EDGE-REGION CORRECTION TO THE DLTS TRAP CONCENTRATION

1. Premises and conventions

Geometry. An n-type layer has its rectifying junction at x = 0; x counts depth into the layer. Area A, permittivity ε, elementary charge q > 0. The layer is depleted for 0 < x < W and neutral for x > W.

Fixed charge. N_d is the density of net fixed positive charge when the trap level is empty. N_t is the density of trap states. Both are uniform. Each trapped electron adds −q, whether the level is donor-like or acceptor-like.

Energies. These are electron energies. E_t is the energy at which the level is half filled when E_t = E_F; a degeneracy factor is absorbed in it. In the neutral bulk define

Δ = (E_F − E_t)_bulk > 0.

With Δ ≫ kT the level is filled in the bulk, and neutrality gives the free-electron density

n_b = N_d − N_t.   (1)

Electrons. Their charge is dropped for x < W (depletion approximation), but their small density n(x) there still feeds capture. E_F is their quasi-Fermi level, taken flat across the depletion region. Hole capture and hole emission are left out.

Bias. ψ = V_bi + V is the total band bending in volts, with V the reverse bias counted positive. The quiescent value is ψ_R with width W_R; during the filling pulse it is ψ_P < ψ_R with width W_P.

Timing. e_n is the electron emission rate, independent of field. Each bias is held much longer than 1/e_n. The return from ψ_P to ψ_R takes much less than 1/e_n. The capacitance test signal is so fast that trap occupancy does not follow it.

Signal. ΔC = C(0+) − C(∞), the full amplitude of the transient after the pulse. C without argument means C(∞), the steady value at ψ_R.

2. Which traps are filled in steady state

Let f be the filled fraction at depth x, σ the capture cross-section and v the mean thermal speed. Then

df/dt = σ v n(x) (1 − f) − e_n f.   (2)

For a nondegenerate band with effective density of states N_C,

n(x) = N_C exp{−[E_C(x) − E_F]/kT}.

Detailed balance fixes e_n: where E_t = E_F, the level is half filled and capture balances emission. Hence

e_n = σ v n_1,   n_1 = N_C exp[−(E_C − E_t)/kT].

Setting df/dt = 0 in (2):

f = n(x)/[n(x) + n_1] = 1/{1 + exp[(E_t(x) − E_F)/kT]}.   (3)

Equation (2) relaxes at the rate σ v n(x) + e_n, which is at least e_n at every depth. A hold much longer than 1/e_n therefore establishes (3) at either bias.

Step premise: for kT ≪ Δ, replace (3) by f = 1 where E_t(x) < E_F and f = 0 where E_t(x) > E_F. The boundary is the crossing point, where E_t(x) = E_F.

3. The width λ of the edge region

Between the crossing and x = W the traps are filled, so the charge density is

ρ = q(N_d − N_t) = q n_b.

Let φ be the electrostatic potential, with φ(W) = 0 and φ′(W) = 0. Poisson's equation φ″ = −ρ/ε, integrated from x to W, gives

φ′(x) = (q n_b/ε)(W − x).

A second integration gives

φ(x) = −(q n_b/2ε)(W − x)².

An electron level shifts by −qφ. Therefore

E_t(x) − E_F = −Δ + (q² n_b/2ε)(W − x)².   (4)

This vanishes at x = W − λ, with

λ = [2εΔ/(q² n_b)]^(1/2).   (5)

W has dropped out of (5), so λ is the same at both biases, provided that W_P > λ. In steady state the traps are

• empty for 0 < x < W − λ,
• filled for x > W − λ.

The strip of width λ is depleted of free-electron charge, yet its traps stay filled. It therefore releases no net electrons in steady state at that bias.

4. Band bending as a first moment of charge

For any charge profile ρ(x) in the depletion region,

φ′(x) = (1/ε) ∫ₓ^W ρ(y) dy.

Integrate over x from 0 to W and exchange the order of integration. For fixed y, x runs from 0 to y and supplies a factor y:

ψ = φ(W) − φ(0) = (1/ε) ∫₀^W y ρ(y) dy.   (6)

A trapped electron thus acts on the voltage in proportion to its depth.

5. Capacitance with frozen traps

Let the test signal move the edge by dW while the trap occupancy stays fixed. The charge uncovered is

dQ = A ρ(W) dW.

From (6), the voltage changes by

dψ = W ρ(W) dW/ε.

Dividing,

C = dQ/dψ = εA/W.   (7)

The frozen trap profile inside the depletion region enters C through W.

6. Width just after the pulse and after emission

Write W_0 for the width at t = 0+. Both states have the same band bending ψ_R.

Final state, t → ∞. Traps are filled from W_R − λ to W_R. Equation (6) gives

2εψ_R/q = N_d W_R² − N_t [W_R² − (W_R − λ)²].   (8)

Initial state, t = 0+. The pulse left the traps filled from W_P − λ onward. The fast return to ψ_R removes free electrons but leaves trapped electrons in place. Hence

2εψ_R/q = N_d W_0² − N_t [W_0² − (W_P − λ)²].   (9)

Equate the right-hand sides and collect terms, using n_b = N_d − N_t:

n_b (W_0² − W_R²) = N_t [(W_R − λ)² − (W_P − λ)²].   (10)

Define the dimensionless factor

B = [(W_R − λ)² − (W_P − λ)²]/W_R².   (11)

Then (10) becomes

W_0/W_R = [1 + (N_t/n_b) B]^(1/2).   (12)

Up to here no expansion in N_t/N_d has been made.

7. Dilute traps: the result

From (7) and (12),

ΔC/C = W_R/W_0 − 1 = [1 + (N_t/n_b) B]^(−1/2) − 1.

For N_t ≪ N_d expand to first order. Since (1 + z)^(−1/2) = 1 − z/2 + …, and N_t/n_b = N_t/N_d to first order,

ΔC/C = −(N_t/2N_d) B.

B is positive. Factoring the difference of squares shows this:

(W_R − λ)² − (W_P − λ)² = (W_R − W_P)(W_R + W_P − 2λ),

and both factors are positive for W_R > W_P > λ. Therefore

|ΔC|/C = (N_t/2N_d) [(W_R − λ)² − (W_P − λ)²]/W_R².   (13)

The sign is negative because electrons held at 0+ reduce the positive space charge. A larger width is then needed for the same ψ_R.

In (13), zeroth-order widths suffice, because B is already multiplied by N_t/N_d:

W_R = (2εψ_R/qN_d)^(1/2),
W_P = (2εψ_P/qN_d)^(1/2),
λ = [2εΔ/(q²N_d)]^(1/2).   (14)

Solved for the trap concentration,

N_t = (2N_d/B) |ΔC|/C.   (15)

8. Consequences

(a) Size of the edge correction. Putting λ = 0 in (11) gives B_0 = 1 − W_P²/W_R². The factored form then yields

B/B_0 = 1 − 2λ/(W_R + W_P).   (16)

This ratio lies between 0 and 1. For a given signal, omitting λ gives too small an N_t.

(b) Voltage form. Insert (14) in (11):

B = 1 − ψ_P/ψ_R − 2[Δ/(qψ_R)]^(1/2) [1 − (ψ_P/ψ_R)^(1/2)].   (17)

At fixed Δ, both ε and N_d cancel from B. The reason is that all three lengths scale as (ε/N_d)^(1/2).

(c) Condition on the pulse. W_P > λ means qψ_P > Δ. If qψ_P ≤ Δ < qψ_R, the level lies at or below E_F all the way to x = 0 during the pulse, and the pulse fills every trap. The filled region in (9) then starts at x = 0 instead of W_P − λ, while (8) still holds because W_R > λ. The term (W_P − λ)² in (13) is therefore replaced by 0.

(d) Electron count. N_t counts releasable electrons. If each centre releases ν electrons at one common crossing, the centre density is N_t/ν.

9. Numerical illustration: a model Z1/2 level in a 4H-SiC epilayer

Given conditions:

• temperature 300 K
• doping N_d = 10¹⁴ cm⁻³
• quiescent reverse bias 5 V, pulse bias 0 V
• made-up reading |ΔC|/C = 0.002, the full amplitude

Assumed model parameters:

• one-electron level at E_C − E_t = 0.65 eV
• N_C = 2 × 10¹⁹ cm⁻³
• relative permittivity 10
• built-in band bending V_bi = 1.2 V

The trap concentration found below is that of this model.

Hole emission. The compiled band gap is 3.26 eV (Deguchi 2016). With assumed equal prefactors for the two emission processes,

e_p/e_n = exp{−[E_g − 2(E_C − E_t)]/kT} = 1.2 × 10⁻³³.

Hole emission is dropped on this ground.

Step 1: Fermi level. To leading order n_b = N_d, so

E_C − E_F = kT ln(N_C/N_d) = 0.316 eV,
Δ = (E_C − E_t) − (E_C − E_F) = 0.334 eV.

Step 2: lengths. The band bendings are ψ_R = 6.20 V and ψ_P = 1.20 V. From (14):

W_R = 8.28 µm
W_P = 3.64 µm
λ = 1.92 µm

Thus W_R > W_P > λ, and (13) applies.

Step 3: geometric factor. From (11), B = 0.546. Without the edge region, B_0 = 0.806.

Step 4: trap concentration. From (15),

N_t = 7.32 × 10¹¹ cm⁻³.

The same reading with λ = 0 would give 4.96 × 10¹¹ cm⁻³. The edge region raises the result by the factor 1.48, in agreement with (16).

B lies below B_0 at every quiescent reverse bias above the pulse bias, so omitting λ gives too small an N_t throughout this range. The two factors are plotted against the quiescent reverse bias, with ψ_P = 1.20 V and Δ = 0.334 eV held fixed.

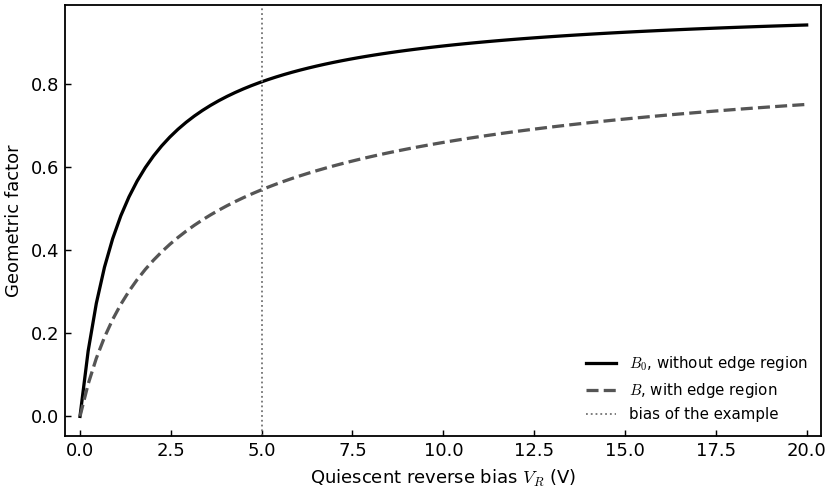

Check of the dilute expansion. Here N_t/N_d = 0.00732. Solving (8) and (9) with this N_t, the same Δ, and λ from (5) gives |ΔC|/C = 0.00201. This agrees with the reading within 1 percent.

Check of the step premise. Keep the parabolic band bending but use the Fermi function (3) in the first moment. The factor becomes 0.547, which agrees with B within 1 percent.

Result for the model level: N_t = 7.32 × 10¹¹ cm⁻³.